# Two-photon line of Rb 5s–7s: how much narrow peak, how much pedestal, and what shape?

**Question.** I drive the 5s–7s transition of $^{87}$Rb vapour with two photons of 760 nm from counter-propagating beams. The vapour is at 400 K and the beam waist is 50 µm. With linear polarisation I expect a narrow line on a Doppler pedestal. How do their areas compare, what line shape does the finite crossing time give, and which circular polarisations remove the pedestal without removing the line?

**Answer.** The chain below has six problems, each followed by its solution. These conventions and premises hold throughout:

- The beams run along $\pm z$ and have equal intensity and equal waist. Their field amplitude falls as $e^{-r^2/w_0^2}$, with $r$ the distance from the axis, and $w_0$ is constant over the observed length.
- The detuning is $\delta=2\omega-\omega_{fg}$, an angular frequency on the transition scale. "Area" means the integral of the signal over $\delta$.
- The gas is homogeneous and collisionless, with Maxwellian velocities and $u=\sqrt{2k_BT/M}$.
- Excitation is calculated to lowest order in the two-photon coupling, without light shifts. The excitation probability is taken to be small for all atoms that contribute.
- The intermediate levels are so far from one-photon resonance that Doppler shifts and hyperfine splittings are dropped in the intermediate energy denominators.

## Problem 1: Which polarisations can excite an s–s transition?

The positive-frequency field on the axis is

$$\mathbf E=E_0\left(\boldsymbol\epsilon_1e^{ikz}+\boldsymbol\epsilon_2e^{-ikz}\right)e^{-i\omega t},$$

with unit polarisation vectors. Find the two-photon coupling between the two s levels, both with $J=1/2$.

### Solution

Two-photon absorption couples the levels through

$$V\propto\sum_{ij}M_{ij}E_iE_j,\qquad M_{ij}=\sum_m\frac{\langle f|d_i|m\rangle\langle m|d_j|g\rangle}{\omega_{mg}-\omega}.$$

The product $E_iE_j$ is symmetric in $i$ and $j$, so the antisymmetric, rank-1 part of $M_{ij}$ drops out. The symmetric part consists of a trace, of rank 0, and a traceless tensor, of rank 2. By the Wigner–Eckart theorem an operator of rank 2 has no matrix element between two levels with $J=1/2$, because $1/2$, $1/2$ and $2$ violate the triangle rule. The trace remains:

$$V\propto\mathbf E\cdot\mathbf E .$$

This is a plain scalar product without complex conjugation, since both photons are absorbed.

A path through an intermediate level with $J=1/2$ shows the same thing explicitly. There each dipole operator is proportional to the Pauli vector $\boldsymbol\sigma$, and $(\boldsymbol\sigma\cdot\mathbf E)^2=\mathbf E\cdot\mathbf E$ times the unit matrix.

The coupling acts as the identity on the electronic angular momentum and does not touch the nuclear spin. It therefore conserves $F$ and $m_F$. From here on, $\omega_{fg}$ belongs to one such hyperfine component.

Inserting the field gives

$$\frac{\mathbf E\cdot\mathbf E}{E_0^2}\,e^{2i\omega t}=C_0+C_+e^{2ikz}+C_-e^{-2ikz},$$

$$C_0=2\,\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2,\qquad C_+=\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_1,\qquad C_-=\boldsymbol\epsilon_2\cdot\boldsymbol\epsilon_2 .$$

The term $C_0$ takes one photon from each beam. Its factor 2 counts the two orders in which they can be absorbed. The terms $C_\pm$ take both photons from the same beam.

## Problem 2: How do the areas compare?

An atom moves with axial velocity $v_z$. Show that the three terms give separate lines, and find the ratio of their areas for parallel linear polarisations.

### Solution

Put $z=z_0+v_zt$. Let $W_1$ be the on-axis coupling, as an angular frequency, of one linearly polarised beam acting alone. The coupling is quadratic in the field, so an atom at distance $r(t)$ from the axis feels the envelope $\varphi(t)=e^{-2r(t)^2/w_0^2}$. With

$$G(x)=\int_{-\infty}^{\infty}\varphi(t)\,e^{-ixt}\,dt,$$

first-order integration of the upper-state amplitude gives

$$c=-iW_1\left[C_0G(\delta)+C_+e^{2ikz_0}G(\delta-2kv_z)+C_-e^{-2ikz_0}G(\delta+2kv_z)\right].$$

The first term is centred at $\delta=0$ for every velocity, because the two Doppler shifts cancel. The other two are displaced by $\pm2kv_z$.

In a homogeneous gas $z_0$ is uniformly distributed. The interference terms in $|c|^2$ carry phases $e^{\pm2ikz_0}$ or $e^{\pm4ikz_0}$ and average to zero, which leaves three separate contributions. Parseval's theorem gives each the same integral,

$$\int|G(\delta-\delta_0)|^2\,d\delta=2\pi\int\varphi^2\,dt,$$

whatever its displacement $\delta_0$. Hence

$$\frac{A_{\rm narrow}}{A_{\rm pedestal}}=\frac{|C_0|^2}{|C_+|^2+|C_-|^2}.$$

For parallel linear polarisations $C_0=2$ and $C_\pm=1$, so

$$\boxed{\frac{A_{\rm narrow}}{A_{\rm pedestal}}=\frac{4}{1+1}=2.}$$

The sum can be checked in the standing wave itself. There $\mathbf E\cdot\mathbf E\propto2+2\cos2kz$, and the mean square of this over $z$ is $6=4+1+1$.

The pedestal's Doppler profile follows from the distribution $e^{-v_z^2/u^2}/(u\sqrt\pi)$ with $\delta=\pm2kv_z$:

$$D(\delta)=\frac{e^{-\delta^2/(2ku)^2}}{2\sqrt\pi\,ku},\qquad \Delta_D=4\sqrt{\ln2}\,ku ,$$

where $\Delta_D$ is the full width at half maximum.

## Problem 3: What does one crossing do to the narrow line?

An atom crosses the beam with transverse speed $v$ and impact parameter $b$. Neglect decay of the upper level. Find the excitation probability from the narrow-line coupling, $W_0=|C_0|W_1$ on the axis.

### Solution

On a straight path $r^2=b^2+v^2t^2$, so

$$c=-iW_0e^{-2b^2/w_0^2}\int_{-\infty}^{\infty}e^{-2v^2t^2/w_0^2}e^{-i\delta t}\,dt .$$

The Gaussian integral equals

$$\frac{w_0}{v}\sqrt{\frac{\pi}{2}}\;e^{-\delta^2w_0^2/(8v^2)} .$$

Squaring the amplitude gives

$$P(\delta;b,v)=W_0^2\,\frac{\pi w_0^2}{2v^2}\,e^{-4b^2/w_0^2}\,e^{-\delta^2w_0^2/(4v^2)} .$$

For a single speed the line is a Gaussian of full width $4\sqrt{\ln2}\,v/w_0$. The impact parameter changes its height and leaves its width alone. A slower atom gives a narrower line, and its peak probability grows as $1/v^2$.

## Problem 4: Where does the cusp come from?

Average over all crossings of a thermal gas with number density $n$. Find the excitation rate per unit length of beam and its full width at half maximum.

### Solution

The transverse speed has the two-dimensional Maxwell distribution

$$f(v)=\frac{2v}{u^2}\,e^{-v^2/u^2}.$$

Atoms with speeds in $dv$ and impact parameters in $db$ enter at the rate $n\,v\,f(v)\,dv\,db$ per unit length. The extra factor $v$ is there because faster atoms arrive more often. Thus

$$R(\delta)=n\int_0^\infty dv\,v f(v)\int_{-\infty}^{\infty}db\,P(\delta;b,v).$$

The integral over $b$ gives $\sqrt\pi\,w_0/2$. One power of $v$ from the flux and one from $f(v)$ cancel the $1/v^2$ in $P$:

$$R(\delta)=nW_0^2\,\frac{\pi^{3/2}w_0^3}{2u^2}\,I(s),\qquad I(s)=\int_0^\infty e^{-v^2/u^2-s^2/v^2}\,dv,\qquad s=\frac{|\delta|w_0}{2}.$$

To evaluate $I$, differentiate for $s>0$:

$$\frac{dI}{ds}=-2s\int_0^\infty\frac{dv}{v^2}\,e^{-v^2/u^2-s^2/v^2}.$$

The substitution $v=su/v'$ exchanges the two terms of the exponent and turns $dv/v^2$ into $dv'/(su)$, once the limits are put back in order. So $dI/ds=-2I/u$. With $I(0)=\sqrt\pi\,u/2$ this integrates to

$$I(s)=\frac{\sqrt\pi\,u}{2}\,e^{-2s/u}.$$

The thermal line is therefore

$$\boxed{R(\delta)=nW_0^2\,\frac{\pi^2w_0^3}{4u}\,\exp\left(-\frac{|2\omega-\omega_{fg}|\,w_0}{u}\right).}$$

It falls to half its peak at $|\delta|=\ln2\;u/w_0$, which gives

$$\boxed{\Delta_{\rm tr}=\frac{2\ln2\;u}{w_0}}$$

as the full width in transition angular frequency. On the scale of the laser's angular frequency $\omega$ the width is half of this, because $\delta$ changes by $2\,d\omega$.

The prefactor can be checked through the area. Integrating the cusp over $\delta$ gives $nW_0^2\pi^2w_0^2/2$. Parseval's theorem, applied to a gas with density $n$ at every point, gives

$$2\pi n\int_0^\infty W_0^2e^{-4r^2/w_0^2}\,2\pi r\,dr=\frac{nW_0^2\pi^2w_0^2}{2},$$

which is the same.

The integrand of $I$ shows which atoms make the cusp. At detuning $\delta$ it peaks at $v^2=|\delta|w_0u/2$. At the half-maximum points this speed is 0.589 $u$, and towards line centre it goes to zero. The sharp tip thus comes from slow atoms. The thermal line is narrower than the Gaussian of a single speed $v=u$, by the factor $\sqrt{\ln2}/2$ = 0.416.

Averaging over the thermal speeds turns the Gaussian of a single speed into a cusp; the figure shows one half of each symmetric line, without decay of the upper level and scaled to its own peak. The thermal line falls with a finite slope right from the centre, where the Gaussian for $v=u$ is flat. It reaches half its peak at $|\delta|w_0/u$ = 0.693, the Gaussian only at 1.67.

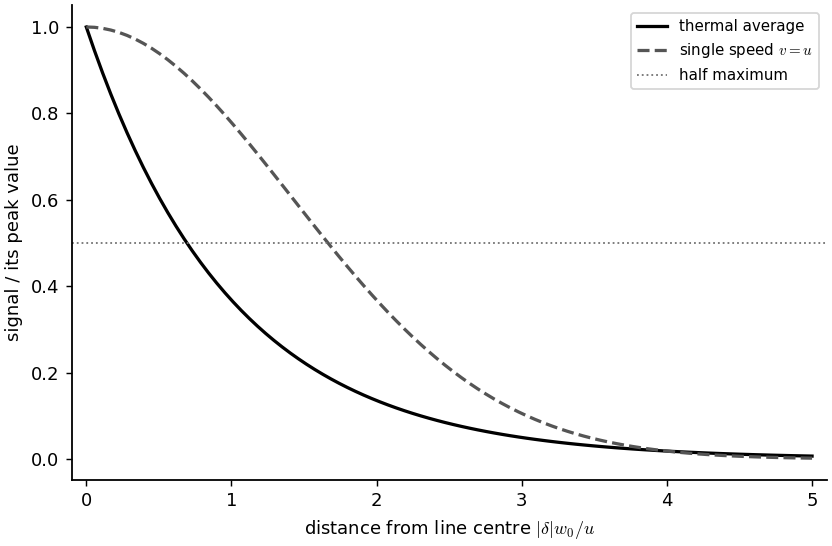

## Problem 5: What if the upper level decays?

The upper level decays at rate $\Gamma$, and the signal counts these decays. Find the new line and its integral width, defined as area divided by peak height.

### Solution

In the frame rotating with the detuning, the upper amplitude $a$ obeys

$$\dot a=\left(i\delta-\frac{\Gamma}{2}\right)a-iW(t),$$

where $W(t)$ is the coupling along the path. With the convention $\tilde a(\nu)=\int a\,e^{-i\nu t}dt$, its Fourier transform is

$$\tilde a(\nu)=\frac{-i\tilde W(\nu)}{\Gamma/2+i(\nu-\delta)} .$$

The number of decays per crossing follows from Parseval's theorem:

$$\Gamma\int|a|^2dt=\int|\tilde W(\nu)|^2L(\nu-\delta)\,d\nu,\qquad L(x)=\frac{\Gamma/2\pi}{x^2+\Gamma^2/4}.$$

Here $|\tilde W(\nu)|^2$ is the excitation probability without decay, at detuning $\nu$. Decay thus convolves the line of each crossing with a Lorentzian of unit area and full width $\Gamma$. The thermal average is linear, so the cusp is convolved with the same $L$. All areas, and the ratio from Problem 2, are unchanged.

Write $\kappa=u/w_0$ and $\gamma=\Gamma/(2\kappa)$. The cusp has the area $2\kappa$ times its peak height. At line centre the convolution multiplies the height by

$$h(\gamma)=\int_{-\infty}^{\infty}e^{-|\nu|/\kappa}L(\nu)\,d\nu=\frac{2}{\pi}\int_0^\infty\frac{e^{-\gamma q}}{1+q^2}\,dq ,$$

where $|\nu|=\gamma\kappa q$. The integral width is therefore

$$B=\frac{2\kappa}{h(\gamma)} .$$

For $\Gamma>0$, $e^{-\gamma q}<1$ gives $h<1$, and $1/(1+q^2)<1$ gives $h<2/(\pi\gamma)$. So $B$ exceeds both the transit value $2u/w_0$ and the Lorentzian value $\pi\Gamma/2$. As $\Gamma\to0$, $h\to1$ and the cusp of Problem 4 returns. For $\Gamma>0$ the line is smooth and even in $\delta$, so its slope at the centre is zero and the tip is rounded.

## Problem 6: Apply it to Rb 5s–7s

Take $M$ = 86.909 amu, the temperature, wavelength and waist of the question, and an assumed upper-level lifetime $1/\Gamma$ = 100 ns.

1. Find the widths.
2. Compare the peak heights for parallel linear polarisations.
3. Choose circular polarisations that remove the pedestal and keep the line.
4. Find the pedestal left when the ellipticity angle of both beams is off by 2°.

### Solution

**1. Widths.** The thermal speed is $u$ = 277 m/s, and $\kappa=u/w_0$ = 5.53 × 10⁶ s⁻¹. Dividing angular widths by $2\pi$ gives, on the transition scale:

| Quantity | Formula | Value / MHz |
|---|---|---|
| transit cusp, full width | $2\ln2\,u/(2\pi w_0)$ | 1.22 |
| decay Lorentzian, full width | $\Gamma/2\pi$ | 1.59 |
| narrow line, integral width | $B/2\pi$ | 4.21 |
| Doppler pedestal, full width | $4\sqrt{\ln2}\,ku/2\pi$ | 1210 |

The second and third rows rest on the assumed lifetime. On the laser-frequency scale every entry is halved. The premise of a constant waist requires an observed length short against $\pi w_0^2/\lambda$ = 10.3 mm.

**2. Linear polarisation.** The narrow line has twice the pedestal's area, and its height is its area divided by $B$. Transit and decay convolve the pedestal with a profile of unit area, which cannot raise it above the peak $1/(2\sqrt\pi\,ku)$ of $D(\delta)$ times its area. The ratio of heights therefore satisfies

$$\frac{H_{\rm narrow}}{H_{\rm pedestal}}\ge2\,\frac{2\sqrt\pi\,ku}{B}=2\sqrt\pi\,kw_0\,h(\gamma).$$

For the model with the assumed lifetime this lower bound is 612.

**3. Circular polarisation.** Take

$$\boldsymbol\epsilon_1=\frac{(1,i,0)}{\sqrt2},\qquad\boldsymbol\epsilon_2=\boldsymbol\epsilon_1^*=\frac{(1,-i,0)}{\sqrt2}.$$

Then $C_+=C_-=0$ and $C_0=2$. The pedestal vanishes, while the narrow line keeps the area 4 that it has with parallel linear beams of the same intensity.

In terms of angular momentum, two photons from one beam would bring $\pm2\hbar$ along $z$, which a scalar coupling cannot transfer. One photon from each beam brings zero in total.

The two fields must rotate in opposite senses about the fixed $z$ axis, so they have equal helicity about their own directions of travel. A plain mirror does not do this. It returns $\boldsymbol\epsilon_2=-\boldsymbol\epsilon_1$, for which all three coefficients vanish and the narrow line is lost too. A quarter-wave plate in front of the mirror, with its axes along $x$ and $y$, is crossed twice and acts as a half-wave plate. It reverses the sign of one transverse component and so produces $\boldsymbol\epsilon_1^*$, up to a phase.

**4. Imperfect circularity.** Let $\boldsymbol\epsilon_1=(\cos\eta,\,i\sin\eta,\,0)$ with $\eta=\pi/4-\theta$, and again $\boldsymbol\epsilon_2=\boldsymbol\epsilon_1^*$. Then $C_0=2$ is unchanged, and

$$C_\pm=\cos^2\eta-\sin^2\eta=\sin2\theta .$$

The area ratio becomes

$$\frac{A_{\rm pedestal}}{A_{\rm narrow}}=\frac{\sin^2 2\theta}{2}.$$

Linear polarisation, $\theta=\pi/4$, gives back $1/2$. For $\theta$ = 2° the ratio is 0.00243. The remaining pedestal grows as the square of a small error, while the narrow line keeps its area and its shape.